# Clausius-Clapeyron relation under uniaxial stress: which temperature goes into the entropy?

For a crystal that transforms with hysteresis, the slope of the stress-temperature line contains the equilibrium temperature $T_0$. Putting the martensite start temperature $M_s$ in its place makes the slope too steep by the factor $T_0/M_s$. This page works through that slip for a model crystal of Ni-Mn-Ga type compressed along [001].

## Model and conventions

**Stress and strain.** The nominal stress $\sigma$ is force divided by reference area, positive in tension. The compressive stress is $p=-\sigma$. The nominal strain $e$ is measured along [001] from stress-free austenite at $T_0$. That state also fixes the reference volume $V_0$ and the density $\rho=m/V_0$, where $m$ is the mass. The side faces are free and the ambient pressure is set to zero.

**Phases.** Austenite (A) is cubic and is the high-temperature phase. Martensite (M) is tetragonal with three variants. The symbol $\Delta$ means martensite minus austenite.

**Equal responses.** Both phases are assumed to have the same heat capacity, and the same elastic and thermal strain along the load axis. The transformation strain $\varepsilon_t=\Delta e$ and the entropy difference $\Delta S$ are then constants.

**Latent heat.** $L>0$ is the heat per unit mass released when austenite becomes martensite at zero stress. With equal heat capacities it does not depend on the temperature of the transformation.

**Hysteresis.** Martensite starts to form when its Gibbs function lies below that of austenite by $V_0g_c$. The reverse transformation finishes when austenite lies below martensite by the same amount. The threshold $g_c$ is assumed independent of stress and temperature. At zero stress these two events occur at $M_s$ and $A_f$.

All material parameters are assumed values of the model:

| Quantity | Assumed value |
|---|---|
| density $\rho$ | 8000 kg/m³ |
| latent heat $L$ | 8 J/g |
| martensite start $M_s$ | 300 K |
| austenite finish $A_f$ | 320 K |
| stretch along the two equal tetragonal axes, $\alpha$ | 1.02 |
| stretch along the tetragonal axis, $\beta$ | 0.96 |

**Question.** What is $dp/dT$, and at what compressive stress does martensite start to form when the crystal is loaded at a constant 340 K?

### Which variant forms?

The stretch matrices are $U_1=\mathrm{diag}(\beta,\alpha,\alpha)$, $U_2=\mathrm{diag}(\alpha,\beta,\alpha)$ and $U_3=\mathrm{diag}(\alpha,\alpha,\beta)$. The load axis [001] is an eigenvector of each, so the strain along it is $\alpha-1$ for variants 1 and 2, and $\beta-1$ for variant 3.

At a given temperature and stress, the Gibbs functions of the variants differ by the load term $-V_0\sigma\varepsilon_i$. In compression, $\sigma<0$, and the lowest Gibbs function belongs to the smallest strain. Variant 3 therefore reaches the threshold first:

$$\varepsilon_t=\beta-1,$$

which is −0.0400. In tension the largest strain wins, and $\varepsilon_t=\alpha-1$.

For tension along a general unit vector $n$, take a crystal without elastic strain that is free to rotate under a force of fixed direction. A rotation $R$ gives the strain $n\cdot RU_in-1$. Its largest value is $|U_in|-1$, reached when $RU_in$ points along $n$. The transformation strain is then the largest $|U_in|-1$ over the variants.

## Wrong attempt

> **This attempt is wrong. Do not reuse its results.**
>
> Start from the coexistence relation
>
> $$\frac{d\sigma}{dT}=-\frac{\Delta S}{V_0\varepsilon_t}.$$
>
> On cooling, the crystal transforms at $M_s$ and releases the heat $mL$. Its entropy change is therefore
>
> $$\Delta S=-\frac{mL}{M_s}.$$
>
> With $p=-\sigma$ and $\varepsilon_t=-|\varepsilon_t|$ this gives
>
> $$\frac{dp}{dT}=\frac{\rho L}{M_s|\varepsilon_t|},$$
>
> or 5.33 MPa/K. The start stress vanishes at $M_s$, so at 340 K it is
>
> $$p_s=\frac{\rho L\,(T-M_s)}{M_s|\varepsilon_t|},$$
>
> or 213 MPa.

## The symptom

Apply the same rule to the heating branch. At zero stress the reverse transformation absorbs $mL$ at $A_f$. The rule then assigns it the entropy change $+mL/A_f$ and yields the slope $\rho L/(A_f|\varepsilon_t|)$, or 5.00 MPa/K.

The two branches connect the same two phases, and the model has a single constant $\Delta S$. It cannot have two values of $dp/dT$ on one coexistence line.

A closed cycle shows the same contradiction. Transform to martensite at $M_s$, heat to $A_f$, transform back, and cool the austenite to $M_s$. The entropy changes of the heating and cooling steps cancel because the heat capacities are equal. The rule leaves, per unit mass,

$$-\frac{L}{M_s}+\frac{L}{A_f},$$

which is −1.67 J/(kg K). The crystal is back in its initial state, so its entropy change must be zero.

## The faulty line

The faulty line is

$$\Delta S=-\frac{mL}{M_s}\qquad\text{(wrong)}.$$

Heat divided by temperature equals the entropy change of the crystal when the transformation is reversible. At zero stress that requires equal Gibbs functions, which defines $T_0$. At $M_s$ martensite already lies lower by $V_0g_c$, and the transformation is irreversible.

The quantity $mL/M_s$ does have a meaning: it is the entropy received by surroundings held at $M_s$. The crystal loses the smaller amount $mL/T_0$. The difference is the entropy produced.

## Mended derivation

**Step 1: the Gibbs function.** For each phase,

$$G=U-TS-V_0\sigma e.$$

A reversible change within one phase obeys $dU=T\,dS+V_0\sigma\,de$, hence

$$dG=-S\,dT-V_0e\,d\sigma.$$

**Step 2: coexistence.** Along the line $G_A=G_M$ the two differentials are equal:

$$-S_A\,dT-V_0e_A\,d\sigma=-S_M\,dT-V_0e_M\,d\sigma.$$

Collecting terms gives the Clausius-Clapeyron relation

$$\frac{d\sigma}{dT}=-\frac{\Delta S}{V_0\varepsilon_t}.$$

**Step 3: the entropy difference.** At $T_0$ and zero stress, $\Delta G=\Delta U-T_0\Delta S=0$. Since $\Delta U=-mL$ at zero stress,

$$\Delta S=-\frac{mL}{T_0},\qquad \frac{d\sigma}{dT}=\frac{\rho L}{T_0\varepsilon_t}.$$

The slope is positive in tension, where $\varepsilon_t>0$. In compression both $\sigma$ and $\varepsilon_t$ are negative, and

$$\frac{dp}{dT}=\frac{\rho L}{T_0|\varepsilon_t|}.$$

**Step 4: find $T_0$.** Integrating $d\Delta G=-\Delta S\,dT-V_0\varepsilon_t\,d\sigma$ from $T_0$ and zero stress gives, in compression,

$$\frac{\Delta G}{V_0}=\rho L\,\frac{T-T_0}{T_0}-|\varepsilon_t|\,p.$$

At $p=0$ the threshold conditions are $\Delta G=-V_0g_c$ at $M_s$ and $\Delta G=+V_0g_c$ at $A_f$. They read

$$g_c=\rho L\,\frac{T_0-M_s}{T_0}=\rho L\,\frac{A_f-T_0}{T_0},$$

and therefore

$$T_0=\frac{M_s+A_f}{2}.$$

For the model, $T_0$ is 310 K and $g_c$ is 2.06 MJ/m³. The slope is 5.16 MPa/K.

**Step 5: the start stress.** Under load, martensite starts when $\Delta G=-V_0g_c$. Inserting $g_c$ gives

$$p_s=\frac{\rho L\,(T-M_s)}{T_0|\varepsilon_t|}.$$

Both temperatures appear, each with its own job. $M_s$ fixes where the start line meets zero stress, while $T_0$ fixes its slope. The condition $\Delta G=+V_0g_c$ gives the stress at which the reverse transformation finishes on unloading, with $A_f$ in place of $M_s$ in the numerator. All three lines are parallel:

| Line at 340 K | Formula | Compressive stress (MPa) |
|---|---|---|
| martensite starts on loading | $\rho L(T-M_s)/(T_0\lvert\varepsilon_t\rvert)$ | 206 |
| coexistence | $\rho L(T-T_0)/(T_0\lvert\varepsilon_t\rvert)$ | 155 |
| austenite finishes on unloading | $\rho L(T-A_f)/(T_0\lvert\varepsilon_t\rvert)$ | 103 |

**Check the entropy account.** For the stress-free transformation at $M_s$, the entropy produced per unit volume is $\rho L(1/M_s-1/T_0)$. Multiplied by $M_s$, it becomes

$$\rho L\,\frac{T_0-M_s}{T_0}=g_c.$$

The wrong entropy therefore differs from the right one by precisely the term that represents dissipation.

Step 5 gives the three parallel lines plotted here as temperature against compressive stress, with the material parameters held at their assumed values. At zero stress they begin at $M_s$, $T_0$ and $A_f$, and the horizontal line at 340 K cuts them at the stresses in the table. The start line from the wrong attempt also begins at $M_s$, but it falls increasingly below the correct one because its $dp/dT$ is too large.

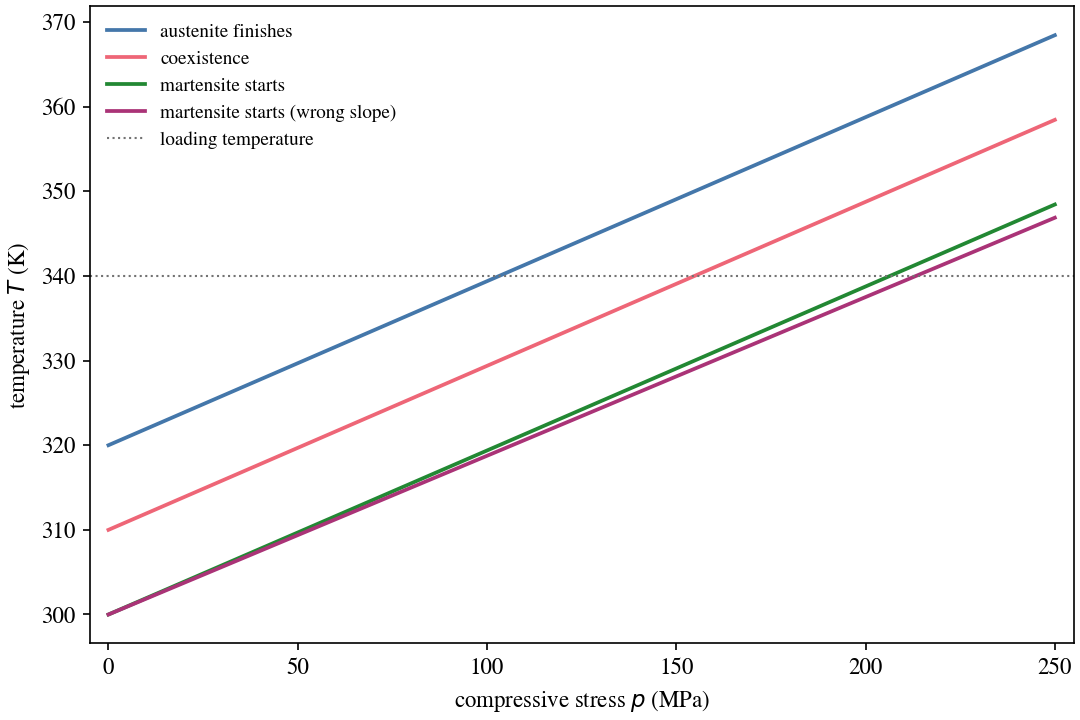

## Size of the error

Dividing the wrong slope by the right one removes density, latent heat and strain:

$$\frac{(dp/dT)_{\text{wrong}}}{dp/dT}-1=\frac{T_0}{M_s}-1=\frac{A_f-M_s}{2M_s}.$$

For the model crystal this is 3.33 percent.

| Quantity | Wrong | Right | Difference |
|---|---|---|---|
| $dp/dT$ (MPa/K) | 5.33 | 5.16 | 0.172 |
| start stress at 340 K (MPa) | 213 | 206 | 6.88 |

The relative error is the same in both rows, because each start stress is its slope times $T-M_s$. The absolute stress error grows in proportion to $T-M_s$. Read along the correct start line, the stress error at 340 K corresponds to a temperature error of 1.33 K.

## Rule to keep

Use $\Delta S=-mL/T_0$, with $L$ and $T_0$ both taken at zero stress. At a higher coexistence temperature $T$ on the loaded line, the heat released in a reversible transformation is $T|\Delta S|=mLT/T_0$. Dividing that heat by that same $T$ returns the same entropy difference. Heat and temperature must belong to the same equilibrium point.